# Hellmann–Feynman sampling in diffusion Monte Carlo

For a local operator $O$, the pure fixed-node expectation value follows from the mixed one by subtracting a covariance: that of the present local energy with the integral of $O$ along the walker's recent path. With $\tau$ the present imaginary time and $t$ the length of the window,

$$O_{\rm HF}(t)\equiv\langle O\rangle_{\rm mix}-\operatorname{cov}\big(E_L(R_\tau),X_t\big),\qquad X_t=\int_{\tau-t}^{\tau}O(R_s)\,ds,$$

$$\lim_{t\to\infty}O_{\rm HF}(t)=\langle O\rangle_{\rm pure}.\tag{1}$$

## Comments on the terms

**At "fixed-node".** Hartree atomic units are used. The point $R$ collects the coordinates of $N$ electrons, and $H=-\tfrac12\nabla^2+V(R)$ with real $V$. The trial function $\Psi_T$ is positive inside a connected nodal pocket $\Omega$, vanishes on its boundary and is normalised in $\Omega$. From here on $H$ is the self-adjoint operator on $\Omega$ with that boundary condition, and $\Psi_T$ lies in its domain.

We take the spectrum to be discrete and bounded below, with real orthonormal eigenfunctions $\phi_n$, energies $E_n$ and a nondegenerate ground state $\phi_0>0$. Write $\Delta_n=E_n-E_0$, $\Delta=\Delta_1>0$ and $c_n=\langle\phi_n|\Psi_T\rangle$. The overlap $c_0$ is positive because both functions are.

**At "local".** The operator $O$ multiplies by a bounded real function $O(R)$, with bound $\|O\|$ and matrix elements $O_{n0}=\langle\phi_n|O|\phi_0\rangle$. The two expectation values and the local energy are

$$\langle O\rangle_{\rm mix}=\frac{\langle\Psi_T|O|\phi_0\rangle}{c_0},\qquad \langle O\rangle_{\rm pure}=O_{00},\qquad E_L=\frac{H\Psi_T}{\Psi_T}.$$

**At "covariance".** The average runs over weighted paths. Walkers start from the distribution $\Psi_T^2$ and obey $dR=\nabla\ln\Psi_T\,ds+dB$, where $B$ is standard Brownian motion. Time is continuous, the population is infinite, and the paths are taken not to reach the boundary. With $\mathbb E$ the plain mean over paths,

$$W_\tau=\exp\Big[-\int_0^\tau E_L(R_s)\,ds\Big],\qquad \langle A\rangle_\tau=\frac{\mathbb E[A\,W_\tau]}{\mathbb E[W_\tau]},\tag{2}$$

and $\operatorname{cov}_\tau(A,A')=\langle AA'\rangle_\tau-\langle A\rangle_\tau\langle A'\rangle_\tau$. A value recorded in the past is thus averaged with the present weight. If the weights are realised by branching, each copy inherits the record of its parent.

**At "path": the link to operators.** For a smooth function $f$ the product rule gives

$$\Psi_T^{-1}H(\Psi_Tf)=-\tfrac12\nabla^2f-\nabla\ln\Psi_T\cdot\nabla f+E_Lf.$$

The first two terms are minus the generator of the walk, and the third acts as a potential. We take $V$ and $\Psi_T$ regular enough for the Feynman–Kac formula, which for a walker started at $R$ reads

$$\mathbb E_R[f(R_s)W_s]=\Psi_T^{-1}(R)\,\big(e^{-sH}\Psi_Tf\big)(R).\tag{3}$$

Apply it to the two stretches of path before and after the time $\tau-s$, which the Markov property separates. For any real $g$ with $g\Psi_T$ square-integrable,

$$\mathbb E[g(R_\tau)\,O(R_{\tau-s})\,W_\tau]=\langle g\Psi_T|e^{-sH}\,O\,e^{-(\tau-s)H}|\Psi_T\rangle.\tag{4}$$

**At "present".** The walk is equilibrated before the window opens: $\tau\to\infty$ is taken at fixed $t$, and averages without the subscript $\tau$ denote this stationary limit. Since $e^{-\tau(H-E_0)}\Psi_T\to c_0\phi_0$, dividing (4) by $\mathbb E[W_\tau]=\langle\Psi_T|e^{-\tau H}|\Psi_T\rangle$ gives

$$\langle g(R_\tau)\,O(R_{\tau-s})\rangle=\frac1{c_0}\langle g\Psi_T|e^{-s(H-E_0)}\,O|\phi_0\rangle.\tag{5}$$

Putting $O=1$ shows that an average at the end point is a mixed average. In particular $\langle E_L\rangle=\langle H\Psi_T|\phi_0\rangle/c_0=E_0$.

## First derivation: differentiate the energy

**What the perturbation changes.** Replace $H$ by $H_\lambda=H+\lambda O$ and keep $\Psi_T$. The pocket and the drift depend on $\Psi_T$ alone, so the unweighted paths stay as they are. Because $O$ is multiplicative, the local energy becomes $E_L+\lambda O$.

Switch the perturbation on at the time $\tau-t$. Each weight then gains the factor $e^{-\lambda X_t}$, and the mixed energy of the perturbed walk becomes a ratio of averages over the unperturbed one:

$$\mathcal E(\lambda,t)=\frac{\big\langle[E_L(R_\tau)+\lambda O(R_\tau)]\,e^{-\lambda X_t}\big\rangle}{\langle e^{-\lambda X_t}\rangle}.\tag{6}$$

**Where the three terms come from.** Since $|X_t|\le t\|O\|$, we may differentiate under the average. At $\lambda=0$ the numerator has the value $\langle E_L\rangle$ and the slope $\langle O\rangle_{\rm mix}-\langle E_LX_t\rangle$. The denominator has the value $1$ and the slope $-\langle X_t\rangle$. The quotient rule gives

$$\partial_\lambda\mathcal E(0,t)=\langle O\rangle_{\rm mix}-\langle E_LX_t\rangle+\langle E_L\rangle\langle X_t\rangle=O_{\rm HF}(t).\tag{7}$$

The first term comes from the changed local energy, the second from the changed weights and the third from their normalisation.

**What the energy tends to.** Formula (3), used with $H_\lambda$ inside the window, gives

$$Z_g(\lambda)\equiv\langle g(R_\tau)e^{-\lambda X_t}\rangle=\frac1{c_0}\langle g\Psi_T|e^{-t(H_\lambda-E_0)}|\phi_0\rangle.\tag{8}$$

Let $E(\lambda)$ be the eigenvalue that continues $E_0$, and $\Pi_\lambda$ its spectral projector. Separate its contribution from a remainder $r_g$:

$$Z_g(\lambda)=e^{-t[E(\lambda)-E_0]}\,[a_g(\lambda)+r_g(\lambda,t)],\qquad a_g=\frac{\langle g\Psi_T|\Pi_\lambda|\phi_0\rangle}{c_0}.\tag{9}$$

In this notation $\mathcal E=(Z_{E_L}+\lambda Z_O)/Z_1$, and the exponential prefactor cancels. From $(E_L+\lambda O)\Psi_T=H_\lambda\Psi_T$ and $H_\lambda\Pi_\lambda=E(\lambda)\Pi_\lambda$ follows $a_{E_L}+\lambda a_O=E(\lambda)\,a_1$. Hence $\mathcal E(\lambda,t)\to E(\lambda)$, provided that the remainders vanish and $a_1\neq0$.

**Why the remainders vanish.** Let $\lambda$ be complex, in a disc $|\lambda|\le\kappa$ with $\kappa\|O\|\le\Delta/4$. If a complex energy $\zeta$ lies at a distance $d>\Delta/4$ from the spectrum of $H$, the Neumann series bounds the norm of $(\zeta-H_\lambda)^{-1}$ by $1/(d-\Delta/4)$. By analytic perturbation theory for an isolated simple eigenvalue, $E(\lambda)$ and $\Pi_\lambda$ are analytic in the disc, and $|E(\lambda)-E_0|\le\Delta/4$.

The rest of the spectrum lies between two rays that leave $E_0+\Delta/2$ at the angles $\pm\pi/4$. These rays keep a distance of at least $\Delta/(2\sqrt2)>\Delta/4$ from the spectrum of $H$, so the resolvent is bounded on them. The Cauchy integral of $e^{-t\zeta}(\zeta-H_\lambda)^{-1}$ along the rays represents $e^{-tH_\lambda}(1-\Pi_\lambda)$. For $t\ge1/\Delta$ its norm is at most a constant times $e^{-t(E_0+\Delta/2)}$. Dividing by $|e^{-tE(\lambda)}|$ gives

$$|r_g(\lambda,t)|\le K_g\,e^{-t\Delta/4},$$

with one constant $K_g$ for the whole disc.

**Why the limit and the derivative commute.** Equation (7) differentiates at finite $t$, so we need the derivatives to converge as well as the values. Since $a_1(0)=1$, the radius $\kappa$ can be reduced until $|a_1|\ge\tfrac12$ throughout the disc. For large $t$ the difference $\mathcal E(\lambda,t)-E(\lambda)$ is then analytic there and bounded by $Ke^{-t\Delta/4}$, with a constant $K$. Cauchy's estimate for the derivative at the centre gives

$$|O_{\rm HF}(t)-E'(0)|\le\frac K\kappa\,e^{-t\Delta/4}.\tag{10}$$

**The Hellmann–Feynman step.** For real $\lambda$ let $\phi^\lambda$ be the real normalised ground state, so that $E(\lambda)=\langle\phi^\lambda|H_\lambda|\phi^\lambda\rangle$. The boundary does not move, so $\partial_\lambda\phi^\lambda$ vanishes on it, and $H_\lambda$ may act to either side. Therefore

$$E'(\lambda)=\langle\phi^\lambda|O|\phi^\lambda\rangle+2E(\lambda)\langle\partial_\lambda\phi^\lambda|\phi^\lambda\rangle.$$

The last bracket is half the derivative of the squared norm and is zero. Thus $E'(0)=\langle O\rangle_{\rm pure}$, and (10) proves (1).

## Second derivation: follow the weight of one record

**A fixed record has a moving average.** No perturbation is introduced on this route. Record $A=O(R_u)$ at a time $u$, and let the walk continue. For $\tau>u$ the record of each path stays the same, while its weight obeys

$$\frac{dW_\tau}{d\tau}=-E_L(R_\tau)\,W_\tau.$$

There is no Itô term, because the exponent in (2) is an ordinary time integral. By (3), the mean of $|E_L(R_\tau)|W_\tau$ is bounded on finite time intervals, since $H\Psi_T$ is square-integrable. We may therefore differentiate the numerator and denominator of (2) under the mean:

$$\frac{d\langle A\rangle_\tau}{d\tau}=-\langle E_L(R_\tau)A\rangle_\tau+\langle E_L(R_\tau)\rangle_\tau\langle A\rangle_\tau=-\operatorname{cov}_\tau\big(E_L(R_\tau),A\big).\tag{11}$$

This explains the minus sign in (1). Paths with a local energy above the mean lose relative weight, so a record that is positively correlated with the local energy has a falling average.

**Integrate over the age of the record.** From $\tau=u$ to $\tau=u+t$, equation (11) gives

$$\langle O(R_u)\rangle_{u+t}=\langle O(R_u)\rangle_u-\int_0^t\operatorname{cov}_{u+s}\big(E_L(R_{u+s}),O(R_u)\big)\,ds.\tag{12}$$

**Where stationarity enters.** In (12) the time of the record is fixed and the end of the path moves. In (1) the end is fixed and the time of the record moves. To connect the two, let $u\to\infty$. By (4) each average converges, uniformly for $0\le s\le t$, to a function of the age $s$ alone. Define

$$P(s)=\langle O(R_{\tau-s})\rangle,\qquad C(s)=\operatorname{cov}\big(E_L(R_\tau),O(R_{\tau-s})\big).$$

Then (12) becomes $P(t)=P(0)-\int_0^tC(s)\,ds$. Here $P(0)=\langle O\rangle_{\rm mix}$. The covariance is linear in its second argument, so the integral of $C$ equals $\operatorname{cov}(E_L(R_\tau),X_t)$. At every window length, therefore,

$$O_{\rm HF}(t)=P(t).\tag{13}$$

The estimator has the same value as the weighted average of $O$ recorded a time $t$ ago, which is called the forward-walking average.

**Why an old record is pure.** By (3) with $f=1$, the expected future weight of a walker at $R$ is $(e^{-tH}\Psi_T)(R)/\Psi_T(R)$. At large $t$ this becomes proportional to $\phi_0/\Psi_T$, the factor that turns the mixed distribution $\Psi_T\phi_0$ into $\phi_0^2$. To carry this out at finite $t$, put $g=1$ in (5) and expand $\Psi_T$ in eigenfunctions:

$$O_{\rm HF}(t)=\langle O\rangle_{\rm pure}+\sum_{n\ge1}\frac{c_n}{c_0}\,O_{n0}\,e^{-\Delta_nt}.\tag{14}$$

**How much is left at finite $t$.** Completeness gives $\sum_{n\ge1}c_n^2=1-c_0^2$ and $\sum_{n\ge1}O_{n0}^2=\sigma_O^2$, where $\sigma_O^2$ is the variance of $O$ in the distribution $\phi_0^2$. The Cauchy–Schwarz inequality applied to (14) yields

$$|O_{\rm HF}(t)-\langle O\rangle_{\rm pure}|\le\frac{\sqrt{1-c_0^2}}{c_0}\,\sigma_O\,e^{-\Delta t}.\tag{15}$$

This proves (1) a second time. At $t=0$ the sum in (14) is the bias of the mixed estimator, and the covariance removes each of its components at the rate of the corresponding excitation energy.

## What each route assumes

**Shared premises.** Both routes use the weighted ensemble (2) in continuous time with an infinite population, the Feynman–Kac formula (3), a nondegenerate fixed-node ground state and a bounded multiplicative $O$. Neither expands in the difference between $\Psi_T$ and $\phi_0$.

Locality is what identifies the recorded function with the operator. If one records $O\Psi_T/\Psi_T$ for a nonlocal operator, and this function is bounded, both proofs give the pure average of that function.

**The first route.** It needs a family $H_\lambda$ with a common boundary and a common trial function. It uses the gap to make $E(\lambda)$ analytic and to exchange the limit with the derivative, and it uses the Hellmann–Feynman theorem to identify $E'(0)$.

It does not need equilibration before the window. If the window opens at a fixed finite time $\tau-t\ge0$, the vector $\phi_0$ in (8) is replaced by a multiple of $e^{-(\tau-t)H}\Psi_T$. That vector has a positive overlap with $\phi_0$, so the steps through (10) hold with all averages taken at the time $\tau$.

**The second route.** It needs neither a perturbed Hamiltonian nor analyticity nor the Hellmann–Feynman theorem. It does need stationarity, to pass from (12) to (13), and it needs the weight to change at the rate $-E_L$, with the same $E_L$ that enters the covariance. In return it gives the value (14) at finite $t$ and the decay rate $\Delta$ in (15).

**What the common limit means.** Both routes end at an expectation value in $\phi_0$, the ground state for the given nodes. Suppose instead that a smooth boundary moves outward by $\lambda w(R)$ as the perturbation is applied. Hadamard's formula for a Dirichlet eigenvalue then adds a surface term:

$$E'(0)=\langle O\rangle_{\rm pure}-\frac12\oint_{\partial\Omega}|\nabla\phi_0|^2\,w\,dS.$$

The estimator (1) gives the first term, which is the derivative at $w=0$.

## Comments on the variance

**Two further premises.** Take $M$ independent paths drawn from the stationary weighted ensemble, and evaluate (1) with their sample mean and sample covariance. Write $\delta E=E_L(R_\tau)-E_0$ and $\delta X=X_t-\langle X_t\rangle$, and take $(E_L-E_0)^2\Psi_T$ to be square-integrable.

The errors of the sample means of $E_L$ and $X_t$ enter the covariance as a product, which is of order $1/M$. To leading order in $1/M$, the variance of the estimate is therefore $\operatorname{Var}(Y)/M$, with

$$Y=O(R_\tau)-\delta E\,\delta X.$$

**Where the linear growth comes from.** Equation (9) generates the moments. It gives $\langle X_t\rangle=-Z_1'(0)=tE'(0)$ plus terms bounded in $t$, and so

$$\langle g\,e^{-\lambda\,\delta X}\rangle=\exp\big\{-t[E(\lambda)-E_0-\lambda E'(0)]\big\}\,Q_g(\lambda,t).$$

The factor $Q_g$ is analytic in the disc and bounded as $t$ grows, with $Q_g(0,t)=\langle g\rangle$. The exponent has no term linear in $\lambda$. Its second derivative at zero is $t\chi$, where second-order perturbation theory gives the static susceptibility

$$\chi=-E''(0)=2\sum_{n\ge1}\frac{O_{n0}^2}{\Delta_n}.\tag{16}$$

One derivative shows that $\langle g\,\delta X\rangle$ stays bounded. Two derivatives give $\langle g\,\delta X^2\rangle=\langle g\rangle\chi t$ plus bounded terms. In $\operatorname{Var}(Y)$, the cross term and the squared mean of $\delta E\,\delta X$ are thus bounded, and the choice $g=\delta E^2$ supplies the growth:

$$\operatorname{Var}(Y)=\sigma_E^2\,\chi\,t+\text{terms bounded in }t,\qquad \sigma_E^2=\langle\delta E^2\rangle.\tag{17}$$

The slope is the mixed variance of the local energy times the susceptibility of the observable. By (15), a bias below $\eta$ is reached with a window that grows as $\Delta^{-1}\ln(1/\eta)$. The variance for that window grows logarithmically in $1/\eta$.

## Comments on a jellium slab

**The observable.** For a slab in $0<z<L$, periodic in the plane, take

$$O_m=\sum_{i=1}^N\cos(q_mz_i),\qquad q_m=\frac{2\pi m}{L},\qquad m=1,2,\dots$$

Each $O_m$ is local and bounded by $N$. With $\rho_m=\langle O_m\rangle/N$, a plane-averaged density that is symmetric about the midplane and has the mean $\bar n$ is $n(z)=\bar n\,[1+2\sum_m\rho_m\cos q_mz]$. The paths do not depend on the observable, so one walk serves all $m$, with one integral $X_t$ for each.

**The assumed model.** Place hard walls at $z=0$ and $z=L$. Between them the attraction of the background and the repulsion of the electrons are assumed to cancel, so that $V=0$. With $\theta=\pi z/L$, the normal modes are $\xi_k=\sqrt{2/L}\,\sin k\theta$, with energies $e_k=k^2\pi^2/(2L^2)$. Up to normalisation, choose

$$\Psi_T=D\prod_i\psi(z_i),\qquad \psi=\xi_1+b\,\xi_3,\qquad 0<b<1.$$

Here $D$ is a real product of closed-shell determinants of in-plane plane waves, one for each spin. It is an eigenfunction of the in-plane kinetic energy and has one sign in a pocket. The factor $\psi$ has no zero between the walls, so $\phi_0\propto D\prod_i\xi_1(z_i)$.

Put $\omega=e_3-e_1=4\pi^2/L^2$ and $S=\sin3\theta/\sin\theta=1+2\cos2\theta$. Then

$$E_L-E_0=\sum_i\frac{\omega\,bS(\theta_i)}{1+bS(\theta_i)}.$$

This is bounded, so the integrability premise of (17) holds. The drift separates and the weight factorises, which makes the motions of the electrons along $z$ independent in the weighted ensemble.

**The covariance, computed directly.** The matrix elements follow from

$$\xi_1\cos2\theta=\tfrac12(\xi_3-\xi_1),\qquad \xi_1\cos4\theta=\tfrac12(\xi_5-\xi_3).$$

The pure components are $\rho_1=-\tfrac12$ and $\rho_2=0$. The mixed ones are $(b-1)/2$ and $-b/2$, so the mixed density contains a harmonic that the pure density lacks.

For one electron, the local energy minus $e_1$, multiplied by $\psi$, equals $\omega b\,\xi_3$. Equation (5) then gives $C(s)=\pm\tfrac12N\omega b\,e^{-\omega s}$, with the upper sign for $m=1$ and the lower for $m=2$. Integration over the window yields

$$\frac{\operatorname{cov}(E_L,X_t)}N=\pm\frac b2\,(1-e^{-\omega t}),\qquad \rho_1^{\rm HF}=-\frac12+\frac b2\,e^{-\omega t},\qquad \rho_2^{\rm HF}=-\frac b2\,e^{-\omega t},$$

in agreement with (14). For an assumed width of 10 bohr and an assumed admixture $b$ of 0.2, the model has a rate $\omega$ of 0.395 hartree and the following values.

| $t$ (1/hartree) | $\operatorname{cov}/N$ for $m=1$ | $\rho_1^{\rm HF}$ | $\rho_2^{\rm HF}$ |
|---|---|---|---|
| 0 (mixed) | 0 | -0.4000 | -0.1000 |
| 2 | 0.0546 | -0.4546 | -0.0454 |
| 5 | 0.0861 | -0.4861 | -0.0139 |
| 10 | 0.0981 | -0.4981 | -0.0019 |
| 15 | 0.0997 | -0.4997 | -0.0003 |
| $\infty$ (pure) | 0.1000 | $-1/2$ | 0 |

The position $z$ runs from wall to wall in the figure, which shows the density built from $\rho_1^{\rm HF}$ and $\rho_2^{\rm HF}$ for several windows, with $L$ equal to 10 bohr and $b$ equal to 0.2. The mixed density is too broad and has a flat top at 1.6$\,\bar n$. As the window grows, the covariance moves density from the flanks to the centre, and the difference from the pure profile $2\bar n\sin^2\theta$ decays everywhere as $e^{-\omega t}$.

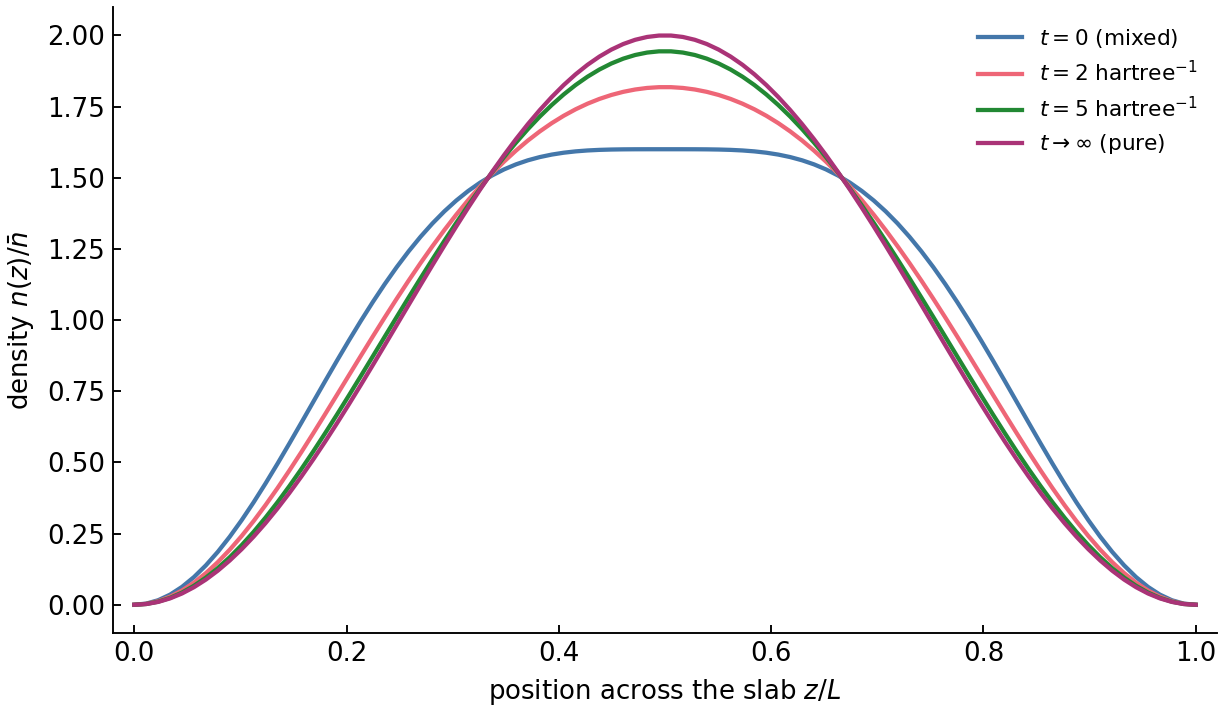

**The slope of the variance.** Since $e_5-e_1=3\omega$, equation (16) gives the susceptibilities per electron $\chi_1=1/(2\omega)$ and $\chi_2=2/(3\omega)$. The mixed variance of the local energy per electron is

$$\sigma_e^2=\frac{2\omega^2}{\pi}\int_0^\pi\frac{(bS)^2\sin^2\theta}{1+bS}\,d\theta=\omega^2\left[\frac1{2b}\left(\sqrt{\frac{1+3b}{1-b}}-1\right)-1\right].$$

For the integral, write $(bS)^2/(1+bS)=bS-1+1/(1+bS)$. The term in $S$ integrates to zero against $\sin^2\theta$. The last term reduces, with $y=2\theta$, to $\int_0^\pi dy/(1+b+2b\cos y)=\pi/\sqrt{(1-b)(1+3b)}$.

Both $\sigma_E^2$ and $\chi$ are proportional to $N$, and dividing the estimate by $N$ divides its variance by $N^2$. The growing term in the variance of the estimate of $\rho_m$ is therefore $\sigma_e^2\chi_m\,t/M$, independent of $N$. In the model, $\sigma_e^2\chi_m$ is 0.00701 hartree for $m=1$ and 0.00935 hartree for $m=2$.

The bias of either component falls to $\eta$ at $t=\omega^{-1}\ln[b/(2\eta)]$. For $\eta$ equal to 0.001, this is a window of 11.7 inverse hartree, at which the growing term of the variance is 0.0818$/M$ for $\rho_1$ and 0.109$/M$ for $\rho_2$.